# Reservoir grading length of an axial heterojunction

**Claim.** A droplet of $N$ group-III atoms feeds a wire of radius $R$. One group-III element, A, enters the solid with fraction $x=Ky$, where $y$ is its fraction in the liquid. After the source of A is switched off,

$$x(z)=x(0)\,e^{-z/\ell},\qquad \ell=\frac{N\Omega}{K\pi R^2}.$$

For fixed droplet shape, atomic volumes and $K$, $\ell\propto R$. The same $\ell$ governs the rise of $x$ when the source is switched on.

## 1. Premises and conventions

- $N$ counts the group-III atoms in the liquid, A (here Al) plus B (here Ga). $N_A$ of them are A, and $y=N_A/N$.
- $x$ is the fraction of group-III sites occupied by A in the solid growing at that instant.
- $\Omega$ is the solid volume per III–V pair, taken independent of $x$.
- $z$ is the length grown since the switch, which occurs at $z=0$.

The model assumes:

1. The liquid is well mixed, so one number $y$ describes it.
2. Growth is axial, through a flat interface of constant area $\pi R^2$. It is treated as continuous in $z$.
3. A leaves the droplet by incorporation into the solid alone. The grown solid does not interdiffuse.
4. $N$ is constant.
5. $x=Ky$ with constant $K>0$. Section 5 replaces this premise by an exchange law.
6. The supply changes abruptly at $z=0$ and keeps a constant composition afterwards.

**Choice of count.** Suppose dissolved arsenic is also counted, and this multiplies the total by a constant $c$. Then $N\to cN$ and $y\to y/c$. The same $x$ requires $K\to cK$. The ratio $N/K$, and with it $\ell$, is unchanged.

## 2. Atom balance

Let $F_A$ and $F_B$ be the rates at which the droplet captures A and B. Let $\Gamma>0$ be the rate at which III–V pairs join the solid. Each pair removes one group-III atom, so constant $N$ requires

$$F_A+F_B=\Gamma .$$

Define $s=F_A/\Gamma$. By the line above, $s$ is the fraction of A in the captured group-III supply.

Of the $\Gamma$ atoms removed per unit time, $x\Gamma$ are A. Hence

$$N\frac{dy}{dt}=F_A-x\Gamma=\Gamma(s-x).$$

The solid gains volume $\Omega\Gamma$ per unit time over the area $\pi R^2$:

$$\frac{dz}{dt}=\frac{\Omega\Gamma}{\pi R^2}.$$

Division of the two rates removes $\Gamma$:

$$N\frac{dy}{dz}=\frac{\pi R^2}{\Omega}(s-x).$$

This holds even if $\Gamma$ varies with time. At fixed $N$, $K$ and $s$, the growth rate sets how long the transition takes, but not its length.

## 3. Solution for constant $K$

Insert $y=x/K$:

$$\frac{dx}{dz}=\frac{K\pi R^2}{N\Omega}(s-x)=\frac{s-x}{\ell}.$$

Since $s$ is constant, $s-x$ obeys $d(s-x)/dz=-(s-x)/\ell$. Therefore

$$x(z)=s+[x(0)-s]\,e^{-z/\ell}.$$

Finite fluxes cannot make $N_A$ jump, so $y$ is continuous through the switch. Thus $x(0)$ equals the solid composition just before it.

**Source off.** Set $s=0$:

$$x(z)=x(0)e^{-z/\ell}.$$

**Source on, starting from pure B.** Set $x(0)=0$:

$$x(z)=s\left(1-e^{-z/\ell}\right).$$

This is the GaAs to AlGaAs switch. The plateau is $x=s$.

**Width.** On the rising profile, $x=fs$ is reached at $z=\ell\ln[1/(1-f)]$. The distance from $f=1/10$ to $f=9/10$ is

$$w=\ell\ln 9 .$$

**Conservation check.** After switch-off, the number of A atoms in the tail is

$$\frac{\pi R^2}{\Omega}\int_0^\infty x(0)e^{-z/\ell}\,dz=\frac{\pi R^2\ell}{\Omega}x(0)=\frac{N x(0)}{K}=N y(0).$$

That is the number stored in the droplet at the switch. The tail empties the reservoir.

**Preloading.** On the rising profile, the missing A atoms number

$$\frac{\pi R^2}{\Omega}\int_0^\infty(s-x)\,dz=\frac{Ns}{K}.$$

They have gone into the liquid. Suppose instead that growth is paused at $z=0$ and resumes once the droplet has been brought from pure B to $y(0)=s/K$, with $N$ unchanged. Then $x(0)=Ky(0)=s$, and the solution is $x=s$ for all $z>0$. No solid grows during the loading, so the composition steps from $0$ to $s$ at $z=0$.

## 4. Dependence on radius

Take the droplet as a spherical cap whose base covers the wire top. Let $\beta$ be the contact angle, measured through the liquid from the base plane, with $0<\beta<\pi$. The sphere radius is $\rho=R/\sin\beta$. Slices perpendicular to the wire axis give

$$V=\int_{\rho\cos\beta}^{\rho}\pi(\rho^2-u^2)\,du=\frac{\pi\rho^3}{3}(1-\cos\beta)^2(2+\cos\beta).$$

Substitute $\rho=R/\sin\beta$ and use $\sin^2\beta=(1-\cos\beta)(1+\cos\beta)$:

$$V=\pi R^3 g(\beta),\qquad g(\beta)=\frac{(1-\cos\beta)(2+\cos\beta)}{3\sin\beta\,(1+\cos\beta)}.$$

Let $\Omega_L$ be the liquid volume per group-III atom, taken constant. Then $N=V/\Omega_L$, and

$$\ell=\frac{\Omega}{\Omega_L}\,\frac{g(\beta)}{K}\,R .$$

With $\beta$, $\Omega/\Omega_L$ and $K$ the same for all wires compared, $\ell\propto R$. The droplet volume contributes $R^3$ and the interface area removes $R^2$.

The liquid composition $y$ itself changes along the transition. What must stay fixed is the set of parameters in this formula, not $y$.

## 5. Exchange law in place of constant $K$

Replace premise 5 by an exchange equilibrium with constant $K$:

$$\frac{x}{1-x}=K\frac{y}{1-y}\quad\Longrightarrow\quad x=\frac{Ky}{1+(K-1)y},\qquad y=\frac{x}{K-(K-1)x}.$$

For $y\to0$ this gives $x\to Ky$, so $K$ is the same slope as before. The balance of section 2 still holds. Using $N\Omega/(\pi R^2)=K\ell$, it reads

$$K\ell\,\frac{dy}{dz}=s-x .$$

**Source off.** With $s=0$,

$$\frac{1+(K-1)y}{y}\,dy=-\frac{dz}{\ell}.$$

Integration from $y_0=y(0)$ gives

$$\ln\frac{y}{y_0}+(K-1)(y-y_0)=-\frac{z}{\ell}.$$

As $z\to\infty$, $y\to0$ and $x\to Ky$, so

$$x\,e^{z/\ell}\to Ky_0\,e^{(K-1)y_0}.$$

The dilute end of the tail keeps the decay length $\ell$. The nonlinearity changes its amplitude.

**Source on.** From $y(x)$,

$$\frac{dy}{dx}=\frac{K}{[K-(K-1)x]^2}.$$

The distance grown between compositions $x_1$ and $x_2$, with $0\le x_1<x_2<s$, is therefore

$$z_2-z_1=\ell\int_{x_1}^{x_2}\frac{K^2\,dx}{[K-(K-1)x]^2\,(s-x)} .$$

For $K>1$ and $x>0$ the factor $K^2/[K-(K-1)x]^2$ exceeds 1. The rise is then longer than with constant $K$.

Near the plateau this factor tends to its value at $x=s$. The remaining deviation $s-x$ then decays over

$$\ell_s=\ell\left[\frac{K}{K-(K-1)s}\right]^2 .$$

For $s\to0$, $\ell_s\to\ell$, which recovers the linear result.

## 6. Illustration: GaAs to AlGaAs with a large gallium droplet

Model wire: radius $R=$ 50 nm, contact angle $\beta=$ 130°. At $z=0$ the Al source is switched on, with Al fraction $s=$ 0.1 in the captured group-III supply. Before that, the droplet holds no Al.

Assumed parameters:

| Quantity | Assumed value |
|---|---|
| $K$ for Al | 100 |
| $\Omega$ | 0.045 nm³ |
| $\Omega_L$ | 0.02 nm³ |

The lengths below belong to this model.

**Droplet.** The shape factor is $g=$ 2.72. The atom count is

$$N=\frac{\pi R^3g}{\Omega_L},$$

which gives $N=$ 5.33 × 10⁷.

**Grading length.** From $\ell=N\Omega/(K\pi R^2)$, $\ell=$ 3.06 nm.

**Constant $K$.** The width from one tenth to nine tenths of the plateau is $\ell\ln9=$ 6.71 nm.

**Exchange law.** The integral of section 5, taken from $x=s/10$ to $x=9s/10$, gives a width of 7.66 nm. The final approach to the plateau has $\ell_s=$ 3.76 nm.

**Preload.** Under the exchange law the plateau needs the liquid fraction

$$y_s=\frac{s}{K-(K-1)s},$$

here 0.00111. The droplet then stores $Ny_s=$ 5.92 × 10⁴ Al atoms. Bringing it to this composition while growth is paused at $z=0$, at unchanged $N$, makes the model junction abrupt.

**Scaling.** A wire of half the radius, with the same $\beta$, $K$, $\Omega$ and $\Omega_L$, has $\ell=$ 1.53 nm.

The Al fraction approaches its plateau more slowly under the exchange law than with constant $K$, and halving the radius compresses the exchange-law profile to half its length. The curves show $x(z)$ after the Al source is switched on, for $R=$ 50 nm with both laws and for $R=$ 25 nm with the exchange law. Held fixed are $\beta=$ 130°, $s=$ 0.1, $K=$ 100, $\Omega=$ 0.045 nm³ and $\Omega_L=$ 0.02 nm³.

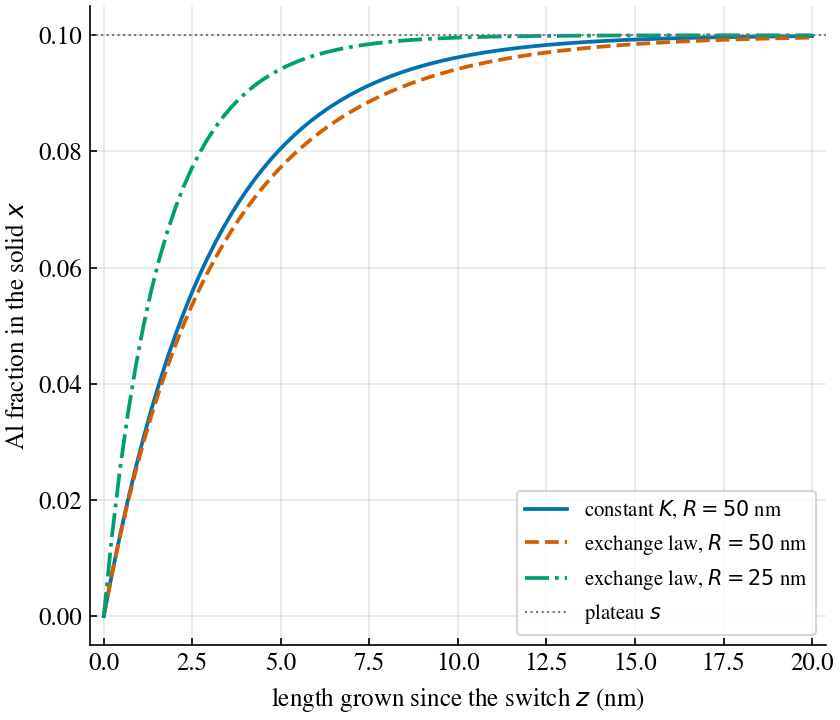

